\section*{Electroabsorption of an immobilised isotropic sample: the Liptay expression}

\subsection*{1. Statement}

\paragraph{Conventions.}
The spectral variable $\nu$ is the wavenumber, so a photon has the energy $hc\nu$. SI units are used. The absorbance $A(\nu)$ is decadic, and $A$ without further mark is its value at zero field. The applied static field is $F\vec n$ and the light is linearly polarised along $\vec e$, where $\vec n$ and $\vec e$ are real unit vectors. The angle between them is $\chi$. A dipole moment points from negative to positive charge. Indices $i,j,k,l$ denote Cartesian components in the frame of the molecule, and a repeated index is summed. Angular brackets denote the average over molecular orientations. The abbreviations are
\begin{equation}
q=3\cos^2\chi-1,\qquad G=fF,\qquad S(\nu)=\frac{A(\nu)}{\nu},
\label{abbr}
\end{equation}
where $f$ is the local-field factor and primes on $S$ denote derivatives with respect to $\nu$.

\paragraph{Premises.}
\begin{enumerate}
\item The molecules are uniformly distributed over all orientations, and the field does not turn them.
\item The field acting on each molecule is $G\vec n$, with one scalar $f$ for all of them.
\item The ground state $g$ and the excited state $e$ are non-degenerate, and no magnetic field acts. To second order in the field their energies are
\begin{equation}
W_s(G)=W_s-G\,\vec\mu_s\cdot\vec n-\frac{G^2}{2}\,n_i\alpha^{(s)}_{ij}n_j,\qquad s=g,e .
\label{energy}
\end{equation}
The differences are $\Delta\vec\mu=\vec\mu_e-\vec\mu_g$ and $\Delta\alpha_{ij}=\alpha^{(e)}_{ij}-\alpha^{(g)}_{ij}$. They are the same for all molecules and all vibronic lines of the band.
\item The transition moment is real, non-zero at zero field, and to second order equal to
\begin{equation}
m_i(G)=m_i+G\,X_{ij}n_j+G^2\,Y_{ijk}n_jn_k,\qquad Y_{ijk}=Y_{ikj}.
\label{moment}
\end{equation}
Here $X$ is the transition polarisability and $Y$ the transition hyperpolarisability. The relative weights of the vibronic lines and the profile of each line about its centre do not depend on the field.
\item The light keeps its polarisation in the sample. The absorbance is the sum of the contributions of the molecules, each proportional to $\nu\,[\vec e\cdot\vec m(G)]^2$ times its line shape, with a prefactor independent of $\nu$ and $F$.
\item $S$ is twice continuously differentiable near the wavenumber considered.
\end{enumerate}

\paragraph{Result.}
The change of absorbance, field on minus field off, is
\begin{equation}
\Delta A=(fF)^2\left[A_\chi A+\frac{B_\chi}{15hc}\,\nu\frac{d}{d\nu}\!\left(\frac{A}{\nu}\right)+\frac{C_\chi}{30h^2c^2}\,\nu\frac{d^2}{d\nu^2}\!\left(\frac{A}{\nu}\right)\right]+o(F^2).
\label{liptay}
\end{equation}
With $m=|\vec m|$, the angle $\zeta$ between $\vec m$ and $\Delta\vec\mu$, the trace $\mathrm{Tr}\,\Delta\alpha=\Delta\alpha_{ii}$ and the component $\Delta\alpha_m=m_i\Delta\alpha_{ij}m_j/m^2$ along the transition moment, the coefficients are
\begin{equation}
C_\chi=|\Delta\vec\mu|^2\left[5+(3\cos^2\chi-1)(3\cos^2\zeta-1)\right],
\label{C}
\end{equation}
\begin{equation}
\begin{array}{rcl}
B_\chi&=&\displaystyle\frac52\,\mathrm{Tr}\,\Delta\alpha+q\left(\frac32\,\Delta\alpha_m-\frac12\,\mathrm{Tr}\,\Delta\alpha\right)\\
&&\displaystyle+\frac{1}{m^2}\Big[(10-2q)\,m_iX_{ij}\Delta\mu_j+3q\left(\Delta\mu_iX_{ij}m_j+m_i\Delta\mu_i\,X_{jj}\right)\Big],
\end{array}
\label{B}
\end{equation}
\begin{equation}
\begin{array}{rcl}
A_\chi&=&\displaystyle\frac{1}{30m^2}\Big[(10-2q)\,X_{ij}X_{ij}+3q\left(X_{ii}X_{jj}+X_{ij}X_{ji}\right)\\
&&\displaystyle\qquad+2(10-2q)\,m_iY_{ijj}+12q\,m_iY_{jij}\Big].
\end{array}
\label{A}
\end{equation}
If $\Delta\vec\mu=0$, then $C_\chi=0$ and $\zeta$ is not needed.

\paragraph{Magic angle.}
At $\cos^2\chi=1/3$, that is $\chi=$ 54.7 degrees, $q$ vanishes. If in addition $X=0$ and $Y=0$, then
\begin{equation}
A_\chi=0,\qquad B_\chi=\frac52\,\mathrm{Tr}\,\Delta\alpha,\qquad C_\chi=5|\Delta\vec\mu|^2 .
\label{magic}
\end{equation}

\subsection*{2. Proof}

\paragraph{Step 1: the field moves the band.}
By Eq.~(\ref{energy}) the transition energy changes by $-G\Delta\vec\mu\cdot\vec n-\frac12G^2n_i\Delta\alpha_{ij}n_j$. A line at $\nu_k$ therefore moves to $\nu_k-w$, with
\begin{equation}
w=Gw_1+G^2w_2,\qquad w_1=\frac{\Delta\vec\mu\cdot\vec n}{hc},\qquad w_2=\frac{n_i\Delta\alpha_{ij}n_j}{2hc}.
\label{shift}
\end{equation}
Let the line shape at zero field be a sum $s(\nu)=\sum_kp_kL(\nu-\nu_k)$ over vibronic lines and sites. The weights $p_k$ and the profile $L$ stay the same by premise 4, and $w$ is common to all lines, so the shape of a molecule in the field is
\begin{equation}
\sum_kp_kL(\nu-\nu_k+w)=s(\nu+w).
\end{equation}
A positive $w$ lowers the transition energy, and the shape at $\nu$ is then the one that stood at the higher wavenumber $\nu+w$.

\paragraph{Step 2: the absorbance as an orientation average.}
Premise 5 gives, with a constant $\kappa$,
\begin{equation}
\frac{A_F(\nu)}{\nu}=\kappa\left\langle[\vec e\cdot\vec m(G)]^2\,s(\nu+w)\right\rangle .
\label{avg}
\end{equation}
At zero field $s(\nu)$ leaves the average. Because the distribution is isotropic, the squares of the components of $\vec m$ along three orthogonal laboratory axes have equal averages. Their sum is $m^2$, so $\langle(\vec e\cdot\vec m)^2\rangle=m^2/3$. Hence $S=\kappa m^2s/3$, and elimination of $\kappa s$ from Eq.~(\ref{avg}) yields
\begin{equation}
A_F(\nu)=\frac{3\nu}{m^2}\left\langle[\vec e\cdot\vec m(G)]^2\,S(\nu+w)\right\rangle .
\label{AF}
\end{equation}

\paragraph{Step 3: expansion in the field.}
Equation~(\ref{moment}) gives $[\vec e\cdot\vec m(G)]^2=M_0+GM_1+G^2M_2+o(G^2)$ with
\begin{equation}
M_0=(\vec e\cdot\vec m)^2,\qquad M_1=2(\vec e\cdot\vec m)\,e_iX_{ij}n_j,
\label{M01}
\end{equation}
\begin{equation}
M_2=(e_iX_{ij}n_j)^2+2(\vec e\cdot\vec m)\,e_iY_{ijk}n_jn_k .
\label{M2}
\end{equation}
Taylor's theorem gives
\begin{equation}
S(\nu+w)=S+Gw_1S'+G^2\left(w_2S'+\frac12w_1^2S''\right)+o(G^2).
\end{equation}
The remainders are uniform in the orientation, because $w_1$, $w_2$ and the components of the unit vectors are bounded. They may therefore be averaged. In the product of the two expansions the coefficient of $G$ is $M_1S+M_0w_1S'$, and the coefficient of $G^2$ is
\begin{equation}
M_2S+(M_1w_1+M_0w_2)S'+\frac12M_0w_1^2S'' .
\label{second}
\end{equation}

\paragraph{Step 4: the linear term vanishes.}
A uniform distribution of molecules in a fixed laboratory frame is equivalent to a uniform distribution of the rigid pair $(\vec e,\vec n)$ in a fixed molecular frame. Take an axis perpendicular to both vectors. A rotation by $\pi$ about it turns $(\vec e,\vec n)$ into $(-\vec e,-\vec n)$, so both pairs carry equal weight. The quantities $M_1$ and $M_0w_1$ contain $\vec e$ twice and $\vec n$ once, and they change sign. Their averages are zero.

\paragraph{Step 5: the fourth-rank average.}
Each term of Eq.~(\ref{second}) contains $\vec e$ twice and $\vec n$ twice. What is needed is
\begin{equation}
T_{ijkl}=\langle e_ie_jn_kn_l\rangle .
\end{equation}
This tensor is unchanged by every rotation. An isotropic tensor of fourth rank is a linear combination of $\delta_{ij}\delta_{kl}$, $\delta_{ik}\delta_{jl}$ and $\delta_{il}\delta_{jk}$. The symmetry under exchange of $i$ and $j$ makes the last two coefficients equal, so
\begin{equation}
T_{ijkl}=a\,\delta_{ij}\delta_{kl}+b\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).
\label{T}
\end{equation}
Contraction with $\delta_{ij}\delta_{kl}$ gives $|\vec e|^2|\vec n|^2=1$ on the left. Contraction with $\delta_{ik}\delta_{jl}$ gives $(\vec e\cdot\vec n)^2=\cos^2\chi$. Since $\delta_{ii}=3$, the two conditions are
\begin{equation}
9a+6b=1,\qquad 3a+12b=\cos^2\chi .
\end{equation}
Three times the second minus the first is $30b=3\cos^2\chi-1=q$. The first then gives $a=(1-q/5)/9$. Thus
\begin{equation}
a=\frac{5-q}{45},\qquad b=\frac{q}{30}.
\label{ab}
\end{equation}

\paragraph{Step 6: the second-derivative term.}
From Eqs.~(\ref{shift}), (\ref{M01}) and (\ref{T}),
\begin{equation}
h^2c^2\langle M_0w_1^2\rangle=m_im_j\Delta\mu_k\Delta\mu_l\,T_{ijkl}=a\,m^2|\Delta\vec\mu|^2+2b\,(\vec m\cdot\Delta\vec\mu)^2 .
\end{equation}
With $\vec m\cdot\Delta\vec\mu=m|\Delta\vec\mu|\cos\zeta$, the prefactor $3/m^2$ of Eq.~(\ref{AF}) and the factor $1/2$ of Eq.~(\ref{second}), the coefficient of $\nu S''$ becomes
\begin{equation}
\frac{3|\Delta\vec\mu|^2}{2h^2c^2}\left[\frac{5-q}{45}+\frac{q\cos^2\zeta}{15}\right]
=\frac{|\Delta\vec\mu|^2}{30h^2c^2}\left[5+q(3\cos^2\zeta-1)\right].
\end{equation}
This is $C_\chi/(30h^2c^2)$ with $C_\chi$ from Eq.~(\ref{C}).

\paragraph{Step 7: the first-derivative term.}
The part from $\Delta\alpha$ is
\begin{equation}
\frac{3}{m^2}\langle M_0w_2\rangle=\frac{3}{2hc}\left[a\,\mathrm{Tr}\,\Delta\alpha+2b\,\Delta\alpha_m\right]
=\frac{1}{15hc}\left[\frac{5-q}{2}\,\mathrm{Tr}\,\Delta\alpha+\frac{3q}{2}\,\Delta\alpha_m\right].
\end{equation}
Sorting by powers of $q$ gives the first line of Eq.~(\ref{B}). The part from the transition polarisability is
\begin{equation}
\begin{array}{rcl}
\displaystyle\frac{3}{m^2}\langle M_1w_1\rangle&=&\displaystyle\frac{6}{m^2hc}\,m_iX_{jk}\Delta\mu_l\,T_{ijkl}\\
&=&\displaystyle\frac{6}{m^2hc}\Big[a\,m_iX_{ik}\Delta\mu_k+b\left(\Delta\mu_jX_{ji}m_i+m_i\Delta\mu_i\,X_{jj}\right)\Big].
\end{array}
\end{equation}
Since $6a=(10-2q)/15$ and $6b=3q/15$, this is the second line of Eq.~(\ref{B}) divided by $15hc$.

\paragraph{Step 8: the term proportional to the absorbance.}
The two parts of $M_2$ in Eq.~(\ref{M2}) have the averages
\begin{equation}
\langle(e_iX_{ij}n_j)^2\rangle=X_{ik}X_{jl}T_{ijkl}=a\,X_{ij}X_{ij}+b\,(X_{ii}X_{jj}+X_{ij}X_{ji}),
\end{equation}
\begin{equation}
2\langle(\vec e\cdot\vec m)\,e_jY_{jkl}n_kn_l\rangle=2m_iY_{jkl}T_{ijkl}=2a\,m_iY_{ijj}+4b\,m_iY_{jij}.
\end{equation}
In the second line the two terms with $b$ are equal because $Y$ is symmetric in its last two indices. Multiplication by $3/m^2$, with $3a=(10-2q)/30$ and $3b=3q/30$, gives $A_\chi$ of Eq.~(\ref{A}). It multiplies $\nu S=A$.

The field-free part of Eq.~(\ref{AF}) is $A$ and cancels in $\Delta A$. The results of Steps 6 to 8, multiplied by $G^2=(fF)^2$, form Eq.~(\ref{liptay}). Setting $q=0$, $X=0$ and $Y=0$ gives Eq.~(\ref{magic}). This completes the proof.

\subsection*{3. Two consequences}

\paragraph{Magic-angle signal from two polarisations.}
All three coefficients are linear in $q$. By Eq.~(\ref{abbr}) the combination $(q_{\chi=0}+2q_{\chi=\pi/2})/3$ vanishes, which is the magic-angle value of $q$, so to order $F^2$
\begin{equation}
\Delta A_{\rm magic}=\frac13\left[\Delta A_{\chi=0}+2\,\Delta A_{\chi=\pi/2}\right].
\label{combine}
\end{equation}

\paragraph{The angle between the two moments.}
For $\Delta\vec\mu\neq0$, Eq.~(\ref{C}) gives
\begin{equation}
R=\frac{C_{\chi=0}}{C_{\chi=\pi/2}}=\frac{3+6\cos^2\zeta}{6-3\cos^2\zeta},\qquad
\cos^2\zeta=\frac{2R-1}{R+2}.
\label{ratio}
\end{equation}
The second form follows by multiplying out and collecting $\cos^2\zeta$. The local-field factor cancels in $R$, so $\cos^2\zeta$ follows without knowledge of $f$, while $|\Delta\vec\mu|$ requires it.

\subsection*{4. Illustration: a donor--acceptor benzene in PMMA}

\paragraph{Model.}
A model molecule of the 4-aminobenzonitrile type has an amino group and a nitrile group at opposite ends of a benzene ring. It is immobilised with random orientation in a film of poly(methyl methacrylate), PMMA. The film fills the gap of 2000 nm between two coplanar electrodes at a voltage of 50 V. The field is taken as uniform and in the film plane. The light travels along the film normal, so turning its polarisation sets any $\chi$.

The molecular and optical parameters are assumed, and the results belong to this model. Both $\vec m$ and $\Delta\vec\mu$ lie along the donor--acceptor axis, so $\zeta=0$. The assumed values are $|\Delta\vec\mu|=$ 8 D and $f=$ 1.2. The tensor $\Delta\alpha$ has one non-zero component, $\Delta\alpha_m=4\pi\varepsilon_0v$, along the axis, with an assumed polarisability volume $v=$ 20 \AA$^3$. Also assumed are $X=0$ and $Y=0$. The band is a Gaussian in $A/\nu$,
\begin{equation}
S(\nu)=\frac{A_0}{\nu_0}\exp\left[-\frac{(\nu-\nu_0)^2}{2\sigma^2}\right],
\label{gauss}
\end{equation}
with assumed $\nu_0=$ 35000 cm$^{-1}$, $\sigma=$ 1500 cm$^{-1}$ and $A_0=$ 0.2.

\paragraph{Working formulas.}
For this geometry $\mathrm{Tr}\,\Delta\alpha=\Delta\alpha_m$, and Eqs.~(\ref{C}) and (\ref{B}) reduce to
\begin{equation}
C_\chi=(5+2q)|\Delta\vec\mu|^2,\qquad B_\chi=\left(\frac52+q\right)\Delta\alpha_m .
\end{equation}
At $\nu_0$ the first derivative of $S$ is zero and $\nu_0S''=-A_0/\sigma^2$. At $\nu_0-\sigma$ the second derivative is zero and $S'=S/\sigma$. The two wavenumbers thus separate the two molecular quantities:
\begin{equation}
\Delta A(\nu_0)=-\frac{(fF)^2C_\chi A_0}{30h^2c^2\sigma^2},
\label{centre}
\end{equation}
\begin{equation}
\Delta A(\nu_0-\sigma)=\frac{(fF)^2B_\chi A_0}{15hc\,\sigma}\left(1-\frac{\sigma}{\nu_0}\right)e^{-1/2}.
\label{flank}
\end{equation}

\paragraph{Numbers.}
The local field is $fF=$ 30.0 MV/m, and the largest linear shift, $|\Delta\vec\mu|fF/(hc)$, is 40.3 cm$^{-1}$. Equations~(\ref{centre}) and (\ref{flank}) give:

\begin{center}
\begin{tabular}{lcc}
polarisation & $10^6\,\Delta A(\nu_0)$ & $10^6\,\Delta A(\nu_0-\sigma)$\\
\hline
$\chi=0$ & $-43.3$ & $2.34$\\
magic angle & $-24.1$ & $1.30$\\
$\chi=\pi/2$ & $-14.4$ & $0.780$
\end{tabular}
\end{center}

Both columns stand in the ratio $9:5:3$, and each satisfies Eq.~(\ref{combine}). The ratio $R$ of the outer rows in the first column returns $\cos^2\zeta=1$ through Eq.~(\ref{ratio}).

All three curves of $\Delta A$ cross zero at the same two wavenumbers, one on each side of the band centre. They show Eq.~(\ref{liptay}) for the model band at 50 V across the gap of 2000 nm, with $|\Delta\vec\mu|=$ 8 D, $v=$ 20 \AA$^3$ and $f=$ 1.2 held fixed. Turning the polarisation from $\chi=0$ to $\chi=\pi/2$ scales the whole spectrum down without changing its shape.

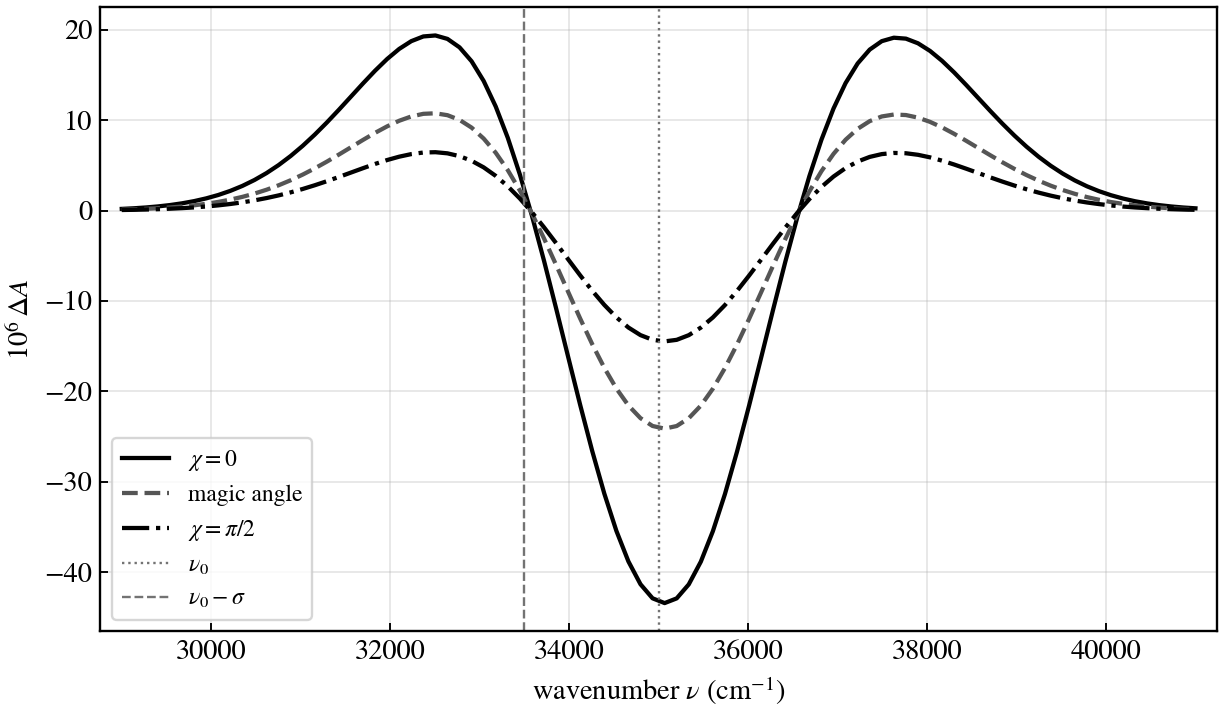

\paragraph{Check without expansion.}
At the magic angle the average of $(\vec e\cdot\vec m)^2$ about $\vec n$ is $m^2/3$ for every $t=\cos\theta$, where $\theta$ is the angle between $\vec m$ and $\vec n$. Equation~(\ref{AF}) then becomes
\begin{equation}
\Delta A(\nu)=\frac{\nu}{2}\int_{-1}^{1}\left[S(\nu+w(t))-S(\nu)\right]dt,
\end{equation}
\begin{equation}
w(t)=\frac{|\Delta\vec\mu|fF\,t}{hc}+\frac{\Delta\alpha_m(fF)^2t^2}{2hc}.
\end{equation}
Numerical integration gives $10^6\,\Delta A=$ $-24.1$ at $\nu_0$ and $1.30$ at $\nu_0-\sigma$. The unrounded magic-angle values of Eqs.~(\ref{centre}) and (\ref{flank}) deviate from these integrals by less than one thousandth and one hundredth, respectively.